# Nikitin's exponential model

## Premises

I want the probability that a slow collision changes the adiabatic electronic state of a pair of particles whose two levels interact through a single exponential of the separation $R$. I work from four premises.

1. The electronic state stays in the span of two orthonormal diabatic states $|1\rangle$ and $|2\rangle$, whose derivative couplings $\langle j|\partial_R k\rangle$ vanish.
2. In this basis the electronic Hamiltonian is real and symmetric, with
$$H_{11}-H_{22}=\Delta-A\cos\theta\,e^{-\alpha R},\qquad H_{12}=\tfrac12A\sin\theta\,e^{-\alpha R}. \tag{1}$$
The constants $\Delta$, $A$ and $\alpha$ are positive, and $0<\theta<\pi$.
3. The nuclei follow a prescribed classical path at constant speed $v$, the same for both electronic states. For a single inward passage I set $R=-vt$ and continue (1) to all real $R$.
4. As $t\to-\infty$, that is as $R\to+\infty$, the system is in $|1\rangle$.

By the first premise the column of amplitudes $\psi=(\psi_1,\psi_2)^T$ obeys $i\hbar\dot\psi=H\psi$. The mean energy $(H_{11}+H_{22})/2$ multiplies both amplitudes by the same phase factor, so I drop it without changing any probability. With the Pauli matrices $\sigma_x$ and $\sigma_z$, what remains is

$$H=\tfrac12\left[\Delta\,\sigma_z+Ae^{-\alpha R}N\right],\qquad N=-\cos\theta\,\sigma_z+\sin\theta\,\sigma_x . \tag{2}$$

Throughout I write

$$S=\sin\frac\theta2,\qquad C=\cos\frac\theta2,$$

so that $S^2+C^2=1$, $C^2-S^2=\cos\theta$ and $2SC=\sin\theta$.

## The adiabatic states

To define a transition I need the eigenstates of (2) at fixed $R$. I measure the interaction against the asymptotic splitting by

$$y=\frac{A}{\Delta}e^{-\alpha R}=e^{-\alpha(R-R_p)},\qquad R_p=\frac1\alpha\ln\frac A\Delta .$$

The Hamiltonian then takes the form $H=\tfrac12\varepsilon\,(\cos2\chi\,\sigma_z+\sin2\chi\,\sigma_x)$, where

$$\varepsilon\cos2\chi=\Delta(1-y\cos\theta),\qquad \varepsilon\sin2\chi=\Delta\,y\sin\theta .$$

Its eigenvalues are $\pm\varepsilon/2$. Squaring and adding the two relations gives the gap,

$$\varepsilon=\Delta\sqrt{1-2y\cos\theta+y^2}. \tag{3}$$

The upper and lower eigenvectors are $\phi_+=(\cos\chi,\sin\chi)^T$ and $\phi_-=(\sin\chi,-\cos\chi)^T$. Since $\sin2\chi>0$, I take $2\chi$ between $0$ and $\pi$.

For $\theta<\pi/2$ the diabatic levels cross at $y=1/\cos\theta$, which is the separation

$$R_x=R_p+\frac1\alpha\ln\cos\theta ,$$

and the gap has its minimum $\Delta\sin\theta$ at $y=\cos\theta$. For $\theta\ge\pi/2$ the difference $H_{11}-H_{22}$ stays positive and there is no crossing.

Far outside, $y\to0$ and $\chi\to0$, so the initial state $|1\rangle$ is the upper adiabatic state. Far inside, $y\to\infty$ and $2\chi\to\pi-\theta$, so the adiabatic states tend to the constant vectors

$$u_+=\begin{pmatrix}S\\ C\end{pmatrix},\qquad u_-=\begin{pmatrix}C\\ -S\end{pmatrix},\qquad Nu_\pm=\pm u_\pm . \tag{4}$$

The non-adiabatic coupling is $\phi_+^T\,\partial_R\phi_-=d\chi/dR$. Differentiating $\tan2\chi=y\sin\theta/(1-y\cos\theta)$ gives $d(2\chi)/dy=\sin\theta/(1-2y\cos\theta+y^2)$, and with $dy/dR=-\alpha y$ I find

$$\frac{d\chi}{dR}=-\frac{\alpha}{4}\,\frac{\sin\theta}{\cosh[\alpha(R-R_p)]-\cos\theta}. \tag{5}$$

This coupling peaks in magnitude at $R_p$ and falls off exponentially on both sides. The rate of change of either adiabatic population is bounded by $v\,|d\chi/dR|$, which is integrable in time, so the populations have limits at both ends of the path. I can therefore define the single-passage transition probability as the final population of the lower adiabatic state:

$$p=\lim_{t\to+\infty}\left|u_-^T\psi(t)\right|^2 . \tag{6}$$

## Dimensionless equations

I take the exponential itself as the independent variable and define

$$z=\frac{Ae^{-\alpha R}}{\hbar\alpha v},\qquad \xi=\frac{\Delta}{\hbar\alpha v}. \tag{7}$$

On the inward path $z$ is proportional to $e^{\alpha vt}$. It runs from $0$ to $\infty$, and $d/dt=\alpha v\,z\,d/dz$. Dividing the Schrödinger equation by $\hbar\alpha v$ gives

$$iz\frac{d\psi}{dz}=\tfrac12\left(\xi\,\sigma_z+zN\right)\psi . \tag{8}$$

The strength $A$ has disappeared, because changing it amounts to shifting the origin of $R$. It follows that $p$ is a function of $\xi$ and $\theta$.

As $z\to0$ the term $zN$ vanishes and the two independent solutions behave as $z^{-i\xi/2}(1,0)^T$ and $z^{i\xi/2}(0,1)^T$. The fourth premise selects the first, with an overall phase that I am free to fix:

$$\psi\simeq z^{-i\xi/2}\begin{pmatrix}1\\0\end{pmatrix}\qquad(z\to0). \tag{9}$$

Because (6) asks for a component along $u_-$, I expand in the constant basis (4), writing $\psi=d_+u_++d_-u_-$. In this basis $N$ is diagonal, and the elements of $\sigma_z$ are

$$u_+^T\sigma_zu_+=-\cos\theta,\qquad u_-^T\sigma_zu_-=\cos\theta,\qquad u_+^T\sigma_zu_-=\sin\theta .$$

Equation (8) becomes the pair

$$\begin{aligned} iz\,\frac{dd_+}{dz}&=\tfrac12\left[(z-\xi\cos\theta)\,d_++\xi\sin\theta\,d_-\right],\\ iz\,\frac{dd_-}{dz}&=\tfrac12\left[\xi\sin\theta\,d_++(\xi\cos\theta-z)\,d_-\right]. \end{aligned} \tag{10}$$

Since $(1,0)^T=Su_++Cu_-$, condition (9) reads $d_+\simeq Sz^{-i\xi/2}$ and $d_-\simeq Cz^{-i\xi/2}$.

## Reduction to Kummer's equation

I take out the known behaviour at small $z$, together with the factor $e^{iz/2}$ that the term $-z/2$ in the second equation generates:

$$d_+=S\,z^{-i\xi/2}e^{iz/2}f(z),\qquad d_-=C\,z^{-i\xi/2}e^{iz/2}g(z). \tag{11}$$

The initial condition is now $f(0)=g(0)=1$. Acting on the common prefactor, the operator $iz\,d/dz$ multiplies it by $(\xi-z)/2$. I move that term to the right and use $1+\cos\theta=2C^2$, $1-\cos\theta=2S^2$ and $\sin\theta=2SC$. Equations (10) turn into

$$iz\frac{df}{dz}=zf+\xi C^2(g-f),\qquad iz\frac{dg}{dz}=\xi S^2(f-g). \tag{12}$$

Next I set

$$x=-iz,\qquad a=-i\xi S^2,\qquad b=1-i\xi ,$$

so that $b-1-a=-i\xi C^2$. With a prime for $d/dx$, and with $z\,d/dz=x\,d/dx$, division of (12) by $i$ gives

$$xf'=xf-(b-1-a)(f-g),\qquad xg'=a(f-g). \tag{13}$$

The constant $a$ is nonzero for $\xi>0$ and $0<\theta<\pi$, so the second equation can be solved for $f$:

$$f=g+\frac{x}{a}\,g',\qquad f'=g'+\frac{g'+xg''}{a}.$$

I insert both expressions in the first equation and multiply by $a/x$. The result is

$$(a+1)g'+xg''=ag+xg'-(b-1-a)g' ,$$

and collecting terms leaves Kummer's equation,

$$xg''+(b-x)g'-ag=0. \tag{14}$$

Its solution that is regular at the origin and equals one there is the confluent hypergeometric function

$$M(a,b,x)=\sum_{n=0}^\infty\frac{(a)_n}{(b)_n}\frac{x^n}{n!},$$

where $(a)_n=a(a+1)\cdots(a+n-1)$ and $(a)_0=1$. The series converges for every $x$, since $b$ is neither zero nor a negative integer. The operation $1+(x/a)\,d/dx$ that produces $f$ multiplies the $n$th term by $(a+n)/a$, which changes $(a)_n$ into $(a+1)_n$. Hence

$$g=M(-i\xi S^2,\,1-i\xi,\,-iz),\qquad f=M(1-i\xi S^2,\,1-i\xi,\,-iz). \tag{15}$$

Both functions equal one at $z=0$, as required. No other solution satisfies (9): the difference of two such solutions would solve (8), whose Hermitian matrix conserves the norm, and that norm would tend to zero as $z\to0$.

## The amplitudes far inside

I now need (15) as $z\to\infty$. I use the known large-argument expansion of Kummer's function at fixed $a$ and $b$, which on the negative imaginary axis reads

$$M(a,b,x)=\frac{\Gamma(b)}{\Gamma(b-a)}(-x)^{-a}\left[1+O(z^{-1})\right]+\frac{\Gamma(b)}{\Gamma(a)}\,e^{x}x^{a-b}\left[1+O(z^{-1})\right]. \tag{16}$$

The powers take their principal values, so $x=ze^{-i\pi/2}$ and $-x=ze^{i\pi/2}$.

For $g$, the exponent $a-b=-1+i\xi C^2$ has real part $-1$, and the second term of (16) decays as $1/z$. In the first term $b-a=1-i\xi C^2$ and

$$(-x)^{-a}=\left(ze^{i\pi/2}\right)^{i\xi S^2}=z^{i\xi S^2}e^{-\pi\xi S^2/2}.$$

For $f$, I replace $a$ by $a+1$. Now the first term decays as $1/z$, and the second contains $e^x=e^{-iz}$ and

$$x^{a+1-b}=\left(ze^{-i\pi/2}\right)^{i\xi C^2}=z^{i\xi C^2}e^{\pi\xi C^2/2}.$$

Restoring the prefactors of (11), and using $C^2-\tfrac12=\tfrac12-S^2=\tfrac12\cos\theta$, I obtain

$$\begin{aligned} d_+&=S\,\frac{\Gamma(1-i\xi)}{\Gamma(1-i\xi S^2)}\,e^{\pi\xi C^2/2}\,e^{-i\eta}+O(z^{-1}),\\ d_-&=C\,\frac{\Gamma(1-i\xi)}{\Gamma(1-i\xi C^2)}\,e^{-\pi\xi S^2/2}\,e^{i\eta}+O(z^{-1}), \end{aligned} \tag{17}$$

with the real phase

$$\eta=\tfrac12\left(z-\xi\cos\theta\,\ln z\right).$$

This phase identifies the two terms. With $y=z/\xi$, the gap (3) expands as $\varepsilon/(\hbar\alpha v)=z-\xi\cos\theta+O(z^{-1})$, and $dt=dz/(\alpha vz)$. Thus $\eta$ equals $\int\varepsilon\,dt/(2\hbar)$ up to a constant and terms that vanish at large $z$. The amplitude $d_+$ carries the dynamical phase of the upper level, and $d_-$ that of the lower level.

## The transition probability

The moduli of the gamma functions follow from the recurrence $\Gamma(1+w)=w\Gamma(w)$ and the reflection formula $\Gamma(w)\Gamma(1-w)=\pi/\sin\pi w$. For real $q$,

$$|\Gamma(1-iq)|^2=iq\,\Gamma(iq)\,\Gamma(1-iq)=\frac{\pi q}{\sinh\pi q}.$$

Applying this to the second line of (17) gives

$$p=C^2\,\frac{\pi\xi}{\sinh\pi\xi}\,\frac{\sinh(\pi\xi C^2)}{\pi\xi C^2}\,e^{-\pi\xi S^2}.$$

The factors $\pi\xi C^2$ cancel, and I arrive at Nikitin's formula:

$$\boxed{\,p=\exp\!\left(-\pi\xi\sin^2\frac\theta2\right)\frac{\sinh\!\left(\pi\xi\cos^2\frac\theta2\right)}{\sinh\pi\xi},\qquad \xi=\frac{\Delta}{\hbar\alpha v}\,} \tag{18}$$

Under the four premises it holds for every $\xi>0$ and $0<\theta<\pi$, with or without a crossing of the diabatic levels.

The first line of (17) gives the probability of remaining on the upper level independently:

$$\lim_{z\to\infty}|d_+|^2=e^{\pi\xi C^2}\,\frac{\sinh(\pi\xi S^2)}{\sinh\pi\xi}.$$

The identity $e^{-X}\sinh Y+e^{Y}\sinh X=\sinh(X+Y)$, with $X=\pi\xi S^2$ and $Y=\pi\xi C^2$, shows that the two probabilities add to one.

Writing the hyperbolic functions as exponentials gives two equivalent forms that I use for the limits:

$$p=\frac{e^{2\pi\xi C^2}-1}{e^{2\pi\xi}-1}=e^{-2\pi\xi S^2}\,\frac{1-e^{-2\pi\xi C^2}}{1-e^{-2\pi\xi}}. \tag{19}$$

## Limits

**Sudden passage.** As $\xi\to0$ at fixed $\theta$, I expand the numerator and denominator of the first form in (19) to first order and find

$$p\to\cos^2\frac\theta2 .$$

This is the squared overlap of the initial state $|1\rangle$ with $u_-$, in agreement with (10), whose two equations decouple at $\xi=0$. It is also an upper bound. The function $e^{2\pi\xi w}-1$ is strictly convex in $w$ and vanishes at $w=0$, so its value at $w=C^2$ is less than $C^2$ times its value at $w=1$. Therefore $p<C^2$ for every $\xi>0$.

**Slow passage.** As $\xi\to\infty$ at fixed $\theta$, the last fraction in (19) tends to one, so

$$p\simeq e^{-2\pi\xi\sin^2(\theta/2)}. \tag{20}$$

I can express this exponent through the complex zeros of the gap (3), which lie at $y=e^{\pm i\theta}$. On the arc $y=e^{i\varphi}$, $0\le\varphi\le\theta$, the gap is $\varepsilon=\Delta e^{i\varphi/2}\sqrt{2\cos\varphi-2\cos\theta}$ and $dt=i\,d\varphi/(\alpha v)$. With the substitution $w=\sin(\varphi/2)$,

$$\frac2\hbar\,\mathrm{Im}\!\int\varepsilon\,dt=2\xi\int_0^\theta\cos\frac\varphi2\,\sqrt{2\cos\varphi-2\cos\theta}\;d\varphi=8\xi\int_0^S\sqrt{S^2-w^2}\,dw=2\pi\xi S^2 .$$

The exponent in (20) is thus twice the imaginary part of the relative phase accumulated between the real path and the complex degeneracy.

**Landau–Zener limit.** For a constant coupling and a diabatic energy difference that is linear in time over an infinite range, the Landau–Zener formula gives the probability of changing adiabatic state as

$$p_{\rm LZ}=\exp\!\left(-\frac{2\pi H_{12}^2}{\hbar v\,\left|d(H_{11}-H_{22})/dR\right|}\right).$$

For $\theta<\pi/2$ I evaluate it at the crossing $R_x$, where $A\cos\theta\,e^{-\alpha R_x}=\Delta$. There the slope is $\alpha\Delta$ and the coupling is $\tfrac12\Delta\tan\theta$, so

$$p_{\rm LZ}=\exp\!\left(-\tfrac12\pi\xi\tan^2\theta\right). \tag{21}$$

Now I let $\theta\to0$ and $\xi\to\infty$ with $\xi\theta^2$ fixed. The last fraction in (19) tends to one, and both $2\pi\xi S^2$ and $\tfrac12\pi\xi\tan^2\theta$ tend to $\tfrac12\pi\xi\theta^2$. Formulas (18) and (21) have the same limit, $\exp(-\tfrac12\pi\xi\theta^2)$.

The condition on $\xi$ is needed. At fixed $\xi$, expanding (19) with $S^2=\theta^2/4+O(\theta^4)$ gives

$$1-p=\frac{\pi\xi\theta^2}{2\left(1-e^{-2\pi\xi}\right)}+O(\theta^4),$$

whose leading term exceeds that of $1-p_{\rm LZ}$ by the factor $1/(1-e^{-2\pi\xi})$.

**Demkov case.** At $\theta=\pi/2$ the diabatic splitting in (1) is the constant $\Delta$, and the coupling is $\tfrac12Ae^{-\alpha R}$. With $C^2=\tfrac12$, the denominator of the first form in (19) factors as $(e^{\pi\xi}-1)(e^{\pi\xi}+1)$, which leaves Demkov's result

$$p=\frac{1}{1+e^{\pi\xi}}. \tag{22}$$

## In and out again

A collision passes through the coupling region twice. For this section I replace the path of the third premise by $R=R_0+v|t|$, a head-on approach at constant speed that reverses at a prescribed turning point $R_0$. I write $z_0$ for the value of $z$ at $R_0$.

Let $V$ be the propagator of the inward half in the diabatic basis, starting from a distant point that I let recede to infinity. It is the limit of an ordered product of factors $\exp(-iH\,\delta t/\hbar)$. Each factor is a symmetric matrix because $H$ is symmetric. The outward half contains the same factors in the opposite order, so its propagator is $V^T$, and the whole collision is described by $V^TV$.

Let $O$ be the real orthogonal matrix with columns $u_+$ and $u_-$, and put $U=O^TV$. Then $V^TV=U^TU$. Up to a common phase, the first column of $U$ is $(d_+,d_-)^T$ evaluated at $z_0$. Unitarity makes the second column $(d_-^*,-d_+^*)^T$, again up to a phase. The amplitude for entering in $|1\rangle$ and leaving in $|2\rangle$ is the product of these two columns without complex conjugation. Apart from a phase factor it is

$$d_-^*d_+-d_+^*d_-=2i\,\mathrm{Im}(d_+d_-^*).$$

The common prefactor in (11) has modulus one, so the transfer probability for the whole collision is

$$P=4\left[\mathrm{Im}(d_+d_-^*)\right]^2=\sin^2\theta\,\left[\mathrm{Im}\big(f(z_0)\,g(z_0)^*\big)\right]^2 . \tag{23}$$

This holds for any $z_0$, with $f$ and $g$ given by (15). For $z_0\to\infty$, (17) gives $d_+d_-^*=\sqrt{p(1-p)}\,e^{-i\Phi}+O(z_0^{-1})$, where

$$\Phi=z_0-\xi\cos\theta\,\ln z_0+\arg\Gamma(1-i\xi S^2)-\arg\Gamma(1-i\xi C^2). \tag{24}$$

Hence

$$P=4p(1-p)\sin^2\Phi+O(z_0^{-1}). \tag{25}$$

The leading term is the interference of two routes, a change of adiabatic state on the way in and a change on the way out, each of probability $p(1-p)$. If I average it uniformly over $\Phi$, I get

$$\bar P=2p(1-p), \tag{26}$$

which cannot exceed $\tfrac12$. At $\theta=\pi/2$ the last three terms of (24) cancel or vanish, and (22) turns the leading term of (25) into $\sin^2z_0/\cosh^2(\pi\xi/2)$.

## Illustration: a model of Ca(4s5p) singlet–triplet transfer by H₂

I let $|1\rangle$ stand for the singlet level of Ca(4s5p) with an H₂ partner, and $|2\rangle$ for one triplet level with the same partner. In this model H₂ is a structureless particle, the singlet is assumed to be the upper level, and the collision follows the head-on path of the preceding section.

The parameters are assumed round values: $\Delta=$ 20 meV, $A=$ 4 eV, $\alpha=$ 1 Å⁻¹, $\theta=$ 0.8 rad and $R_0=$ 3 Å. All the results below belong to this model and are not data for the real pair.

I take masses of 40 amu for Ca and 2 amu for H₂, and a collision energy $E=$ 0.5 eV. The reduced mass is $\mu=$ 1.90 amu, and the speed is $v=\sqrt{2E/\mu}=$ 7120 m/s. Then $\hbar\alpha v=$ 46.8 meV, and (7) gives $\xi=$ 0.427.

The non-adiabatic coupling (5) peaks at $R_p=$ 5.30 Å, and the diabatic levels cross at $R_x=$ 4.94 Å. Both points lie outside the turning point, so the path passes each of them twice. The smallest adiabatic gap is $\Delta\sin\theta=$ 14.3 meV.

For a single passage I obtain the following values.

| Expression | Probability of changing adiabatic state |
|---|---|
| Nikitin's formula (18) | 0.641 |
| Sudden limit, $\cos^2(\theta/2)$ | 0.848 |
| Slow-passage form (20) | 0.666 |
| Landau–Zener formula (21) | 0.491 |

At these parameters the sudden and slow-passage forms both lie above the result of (18), and the Landau–Zener value lies below it.

Over what range of $\xi$ does each approximation hold? I plot (18) and the three approximations against $\xi$ at fixed $\theta=$ 0.8 rad, and mark the model collision at $\xi=$ 0.427. Nikitin's formula approaches the sudden limit at small $\xi$ and merges with the slow-passage form for $\xi\gtrsim1$, whereas at this angle the Landau–Zener curve only crosses it, lying too high for fast passages and too low for slow ones.

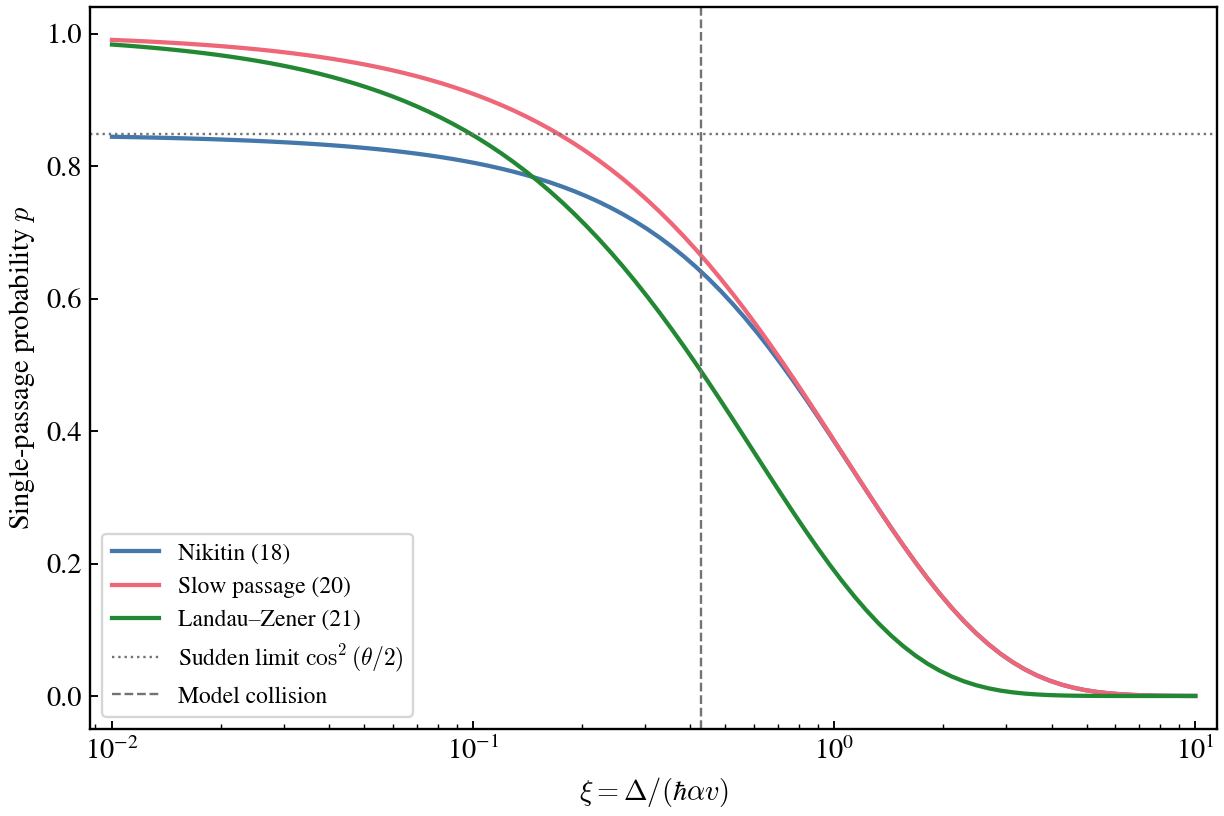

For the whole collision, the phase average (26) is $\bar P=$ 0.460. The assumed turning point corresponds to $z_0=$ 4.25, and (24) gives $\Phi=$ 3.67 rad. The leading term of (25) is then 0.231, while (23), evaluated with the Kummer functions at this finite $z_0$, gives $P=$ 0.226. Both are below the phase average, so the two routes interfere destructively at this energy. A model pair that enters in the singlet level leaves in the triplet level with probability 0.226.